# Counterions around a charged cylinder: from the cell model to reduced nanotubes

I take an infinitely long, rigid cylinder with a fixed charge $-e$ per length $b$, spread uniformly along and around it; $e>0$ is the elementary charge. To represent a solution of such cylinders, I give each one a coaxial, electrically neutral cell of radius $R$. The counterion centres move in $a\le r\le R$, where $a$ is their distance of closest approach to the axis. There is no added salt, and the solvent is a uniform dielectric of relative permittivity $\varepsilon$ at temperature $T$.

I treat the counterions as point charges forming an ideal gas of number density $n(r)$ in the mean electrostatic potential $\psi(r)$, which is the Poisson–Boltzmann premise. Their charge is $+e$ except in Problem 6. In SI units I define the Bjerrum length, the Manning parameter and the logarithmic cell size:

$$l_B=\frac{e^2}{4\pi\varepsilon\varepsilon_0k_BT},\qquad \xi=\frac{l_B}{b},\qquad L=\ln\frac Ra .$$

## Problem 1. A first-order equation

*Reduce Gauss's law and the Boltzmann distribution to one first-order equation for the enclosed charge.*

**Solution.** The fraction of the counterions inside radius $r$ is

$$P(r)=2\pi b\int_a^r n(r')\,r'\,dr',$$

with $P(a)=0$ and, by neutrality, $P(R)=1$. The enclosed charge per length is $-e(1-P)/b$, so Gauss's law gives

$$\frac{d\psi}{dr}=\frac{e\,(1-P)}{2\pi\varepsilon\varepsilon_0\,b\,r}.$$

I put $t=\ln(r/a)$ and mark derivatives with respect to $t$ by a dot. The Boltzmann distribution $n\propto\exp(-e\psi/k_BT)$ then yields $d\ln n/dt=-2\xi(1-P)$. With the new variable

$$v=1-\xi(1-P),\tag{1}$$

the definition of $P$ and the Boltzmann relation become

$$\dot v=2\pi l_Br^2n,\qquad \frac{d}{dt}\ln(r^2n)=2v .$$

Together they say $\ddot v=2v\dot v$. One integration, with a constant $s$, gives

$$\dot v=v^2+s,\qquad n=\frac{v^2+s}{2\pi l_Br^2},\tag{2}$$

with the boundary values $v=1-\xi$ at $r=a$ and $v=1$ at $r=R$.

## Problem 2. The origin of the threshold

*Show that the boundary values fix $s$ uniquely, and find its limit as $R\to\infty$ at fixed $a$ and $\xi$.*

**Solution.** Separating variables in (2), I obtain

$$L=\int_{1-\xi}^{1}\frac{dv}{v^2+s}.\tag{3}$$

The density is positive, so $v^2+s>0$ over the whole interval. For $\xi\ge1$ the interval contains $v=0$, whereas for $\xi<1$ the smallest value of $v^2$ is $(1-\xi)^2$. Hence $s>s_{\min}$, where

$$s_{\min}=\begin{cases}-(1-\xi)^2,&\xi<1,\\ 0,&\xi\ge1.\end{cases}\tag{4}$$

The integral (3) decreases strictly with $s$ and vanishes as $s\to\infty$. It diverges as $s\to s_{\min}$, because the denominator then acquires a zero on the interval. Each $L>0$ therefore has one solution $s$, and dilution drives $s$ down to $s_{\min}$. The limit changes its form at $\xi=1$.

## Problem 3. The density profile

*Find $n(r)$ and $P(r)$ for $\xi>1$.*

**Solution.** Here $s>0$, so I write $s=\gamma^2$ with $\gamma>0$. The function $v$ rises from $1-\xi<0$ to $1$ and crosses zero once, at a radius that I call the Manning radius $R_M$. Integrating (2) from that point gives

$$v=\gamma\tan\!\left[\gamma\ln\frac r{R_M}\right],$$

where the argument of the tangent stays between $-\pi/2$ and $\pi/2$ because $v$ is finite. Since $1+\tan^2=1/\cos^2$, the density is

$$\boxed{n(r)=\frac{\gamma^2}{2\pi l_B\,r^2\cos^2[\gamma\ln(r/R_M)]}}\tag{5}$$

The two boundary values require

$$\gamma\ln\frac{R_M}{a}=\arctan\frac{\xi-1}{\gamma},\qquad \gamma\ln\frac{R}{R_M}=\arctan\frac1\gamma .\tag{6}$$

Their sum eliminates $R_M$:

$$\boxed{\gamma\ln\frac Ra=\arctan\frac1\gamma+\arctan\frac{\xi-1}{\gamma}}\tag{7}$$

I solve (7) for $\gamma$ and then get $R_M$ from (6). Finally, (1) gives

$$P(r)=1-\frac1\xi+\frac\gamma\xi\tan\!\left[\gamma\ln\frac r{R_M}\right].\tag{8}$$

Thus $P(R_M)=1-1/\xi$ for every cell radius. The cylinder and the ions inside $R_M$ together carry a charge $-e/(\xi b)=-e/l_B$ per length, independent of $b$.

## Problem 4. What survives dilution

*For $\xi>1$, find how $R_M$ grows with $R$. Then find the fraction of counterions that remains within a fixed radius as $R\to\infty$, on both sides of the threshold.*

**Solution.** By Problem 2, $\gamma\to0$. Using $\arctan z=\pi/2-\arctan(1/z)$ for $z>0$, I rewrite (7) as

$$\gamma L=\pi-\arctan\gamma-\arctan\frac{\gamma}{\xi-1}.$$

Expansion of the arctangents gives

$$\frac\pi\gamma=L+\frac{\xi}{\xi-1}+O(\gamma^2).\tag{9}$$

The difference of the two conditions (6) is

$$\ln\frac{R_M}{\sqrt{aR}}=\frac1{2\gamma}\left[\arctan\gamma-\arctan\frac\gamma{\xi-1}\right],$$

and the right side tends to $\tfrac12[1-1/(\xi-1)]$. Therefore

$$R_M\simeq R_M^{\rm as}=\sqrt{aR}\,\exp\frac{\xi-2}{2(\xi-1)}.\tag{10}$$

The fraction $1-1/\xi$ stays within a radius of order $\sqrt{aR}$, whose share of the cell volume vanishes in proportion to $a/R$.

At fixed $r$, the solution of (2) starting from $v=1-\xi$ depends continuously on $s$, so I may put $s=s_{\min}$. For $\xi>1$ the equation is $\dot v=v^2$, with the solution $v=-(\xi-1)/[1+(\xi-1)t]$. By (1),

$$P_\infty(r)=\left(1-\frac1\xi\right)\frac{(\xi-1)\ln(r/a)}{1+(\xi-1)\ln(r/a)}.\tag{11}$$

Letting $r$ grow after the limit $R\to\infty$ gives $1-1/\xi$. This fraction remains at finite distances at infinite dilution, which is Manning condensation. Half of it lies within

$$r_{1/2}=a\exp\frac1{\xi-1}.\tag{12}$$

For $\xi\le1$, the starting value $v=1-\xi$ makes $v^2+s_{\min}$ vanish. Then $v$ is constant and $P_\infty=0$ at every fixed $r$: no finite fraction condenses.

## Problem 5. The osmotic coefficient

*Find $\phi=\Pi/(\bar nk_BT)$, where $\Pi$ is the osmotic pressure against pure solvent and $\bar n=1/[\pi b(R^2-a^2)]$ is the mean counterion density in the accessible volume.*

**Solution.** The field vanishes at $r=R$, and with it the electric stress. The pressure on the cell boundary is then the ideal-gas pressure $k_BT\,n(R)$. Putting $v=1$ in (2), I find

$$\Pi=\frac{k_BT\,(1+s)}{2\pi l_BR^2},\qquad \phi=\frac{1+s}{2\xi}\left(1-\frac{a^2}{R^2}\right).\tag{13}$$

For $R\to\infty$ I insert (4). Below the threshold $1+s_{\min}=2\xi-\xi^2$, and above it $1+s_{\min}=1$, so

$$\boxed{\phi_\infty=\begin{cases}1-\xi/2,&\xi<1,\\ 1/(2\xi),&\xi\ge1.\end{cases}}\tag{14}$$

The branches meet at $\phi_\infty=1/2$. For $\xi>1$, the limiting pressure is half that of an ideal gas made of the uncondensed fraction $1/\xi$, and $\Pi\simeq k_BT/(2\pi l_BR^2)$ no longer contains $b$. By (9), the leading relative correction is $\gamma^2\simeq\pi^2/[L+\xi/(\xi-1)]^2$, so the limit is approached logarithmically in $R$.

## Problem 6. Counterions of valence $q$

*Extend the results to counterions of charge $+qe$, keeping the definitions of $l_B$ and $\xi$.*

**Solution.** Neutrality now requires one ion per length $qb$, so $P=2\pi qb\int_a^r n\,r'dr'$ and $\bar n=1/[\pi qb(R^2-a^2)]$. Gauss's law keeps its form in terms of $P$, while the Boltzmann exponent gains a factor $q$. With $v=1-q\xi(1-P)$ I get

$$\dot v=2\pi q^2l_Br^2n,\qquad \frac{d}{dt}\ln(r^2n)=2v .$$

These are the equations of Problem 1 under the replacements $l_B\to q^2l_B$, $b\to qb$ and $\xi\to q\xi$. The threshold is therefore $q\xi=1$. Above it the condensed fraction is $1-1/(q\xi)$ and $\phi_\infty=1/(2q\xi)$; below it $\phi_\infty=1-q\xi/2$.

## Problem 7. Reduced carbon nanotubes with K⁺ in DMSO

*Model a salt-free solution of reduced nanotubes of composition $\mathrm{KC}_x$, with $x$ = 50, in dimethyl sulfoxide (DMSO) at 298 K. Assume a solvent permittivity $\varepsilon$ = 47, a tube radius $r_t$ = 0.7 nm, a wall density $\sigma$ = 38 carbon atoms per nm² and a closest approach $a$ = 1 nm. Find the threshold composition and the condensed fraction. Evaluate $R_M$, $\phi$ and $\Pi$ at carbon concentrations $c$ of 100, 10 and 1 mol/m³, and find the effect of doubling the charge at the highest concentration.*

**Solution.** I treat the tubes as separate, infinitely long cylinders. Each potassium atom gives one electron to a tube and enters the solution as a mobile K⁺ ion, so $q=1$. All numbers below belong to this model with its assumed parameters.

A tube has $\nu=2\pi r_t\sigma$ = 167 carbon atoms per nm, which gives $b=x/\nu$ = 0.299 nm. The Bjerrum length is 1.19 nm, and hence $\xi$ = 3.99, above the threshold. Since $\xi=\nu l_B/x$, condensation occurs when there are fewer than $x_c=\nu l_B$ = 199 carbon atoms per potassium.

The condensed fraction is $1-1/\xi$ = 0.749. At infinite dilution, (12) places half of these ions within 1.40 nm of the axis.

The cells fill the volume of the solution, so $\pi R^2N_Ac=\nu$, with $N_A$ the Avogadro constant. For each concentration I take $\gamma$ from (7), $R_M$ from (6), $R_M^{\rm as}$ from (10), and $\phi$ and $\Pi$ from (13).

| $c$ (mol/m³) | $R$ (nm) | $\gamma$ | $R_M$ (nm) | $R_M^{\rm as}$ (nm) | $\phi$ | $\Pi$ (Pa) |
|---|---|---|---|---|---|---|
| 100 | 29.7 | 0.683 | 7.17 | 7.60 | 0.184 | 911 |
| 10 | 94.0 | 0.543 | 13.0 | 13.5 | 0.162 | 80.4 |
| 1 | 297 | 0.451 | 23.4 | 24.0 | 0.151 | 7.48 |

The square-root law (10) reproduces $R_M$ to better than a tenth in all three rows. The osmotic coefficient falls from row to row towards $\phi_\infty=1/(2\xi)$ = 0.125, but at the lowest concentration it still exceeds that limit by 20%.

Compared with the infinite-dilution profile (11), the enclosed fraction $P(r)$ from (8) is almost the same near the tube at all three concentrations, as the plot shows for $\xi$ = 3.99 and $a$ = 1 nm. Farther out, each finite-cell curve crosses the condensed fraction $1-1/\xi$ = 0.749 at its own $R_M$ and reaches $1$ at its cell radius $R$, beyond which I draw it flat. Dilution moves the crossing outwards, and $P_\infty$ only approaches that level from below.

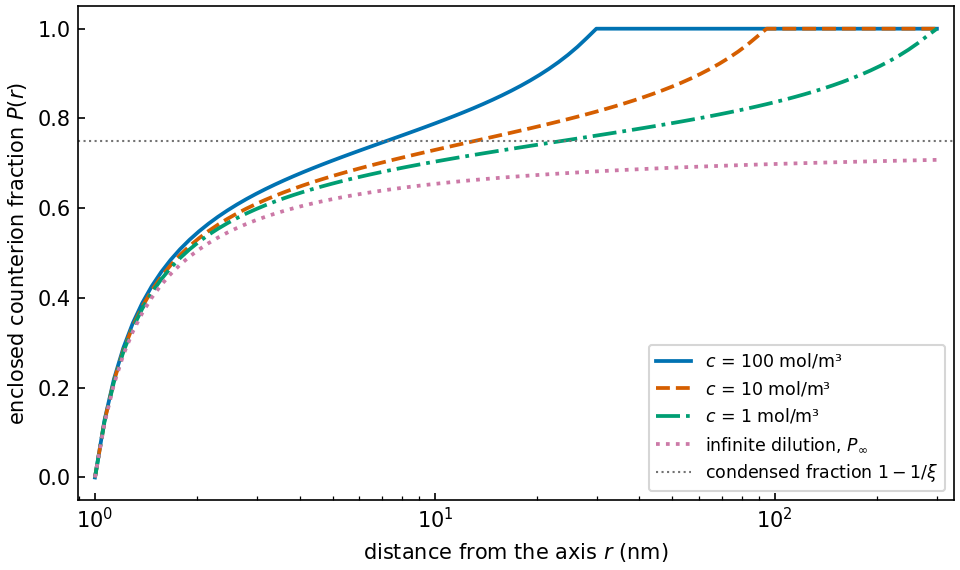

Halving $x$ at the highest concentration doubles the number of K⁺ ions and raises $\xi$ to 7.98, while $R$ is unchanged. Equation (7) then gives $\gamma$ = 0.713, and the condensed fraction rises to 0.875. The number of ions outside the Manning radius remains one per Bjerrum length of tube, and by (13) twice as much potassium raises the osmotic pressure by 2.9%.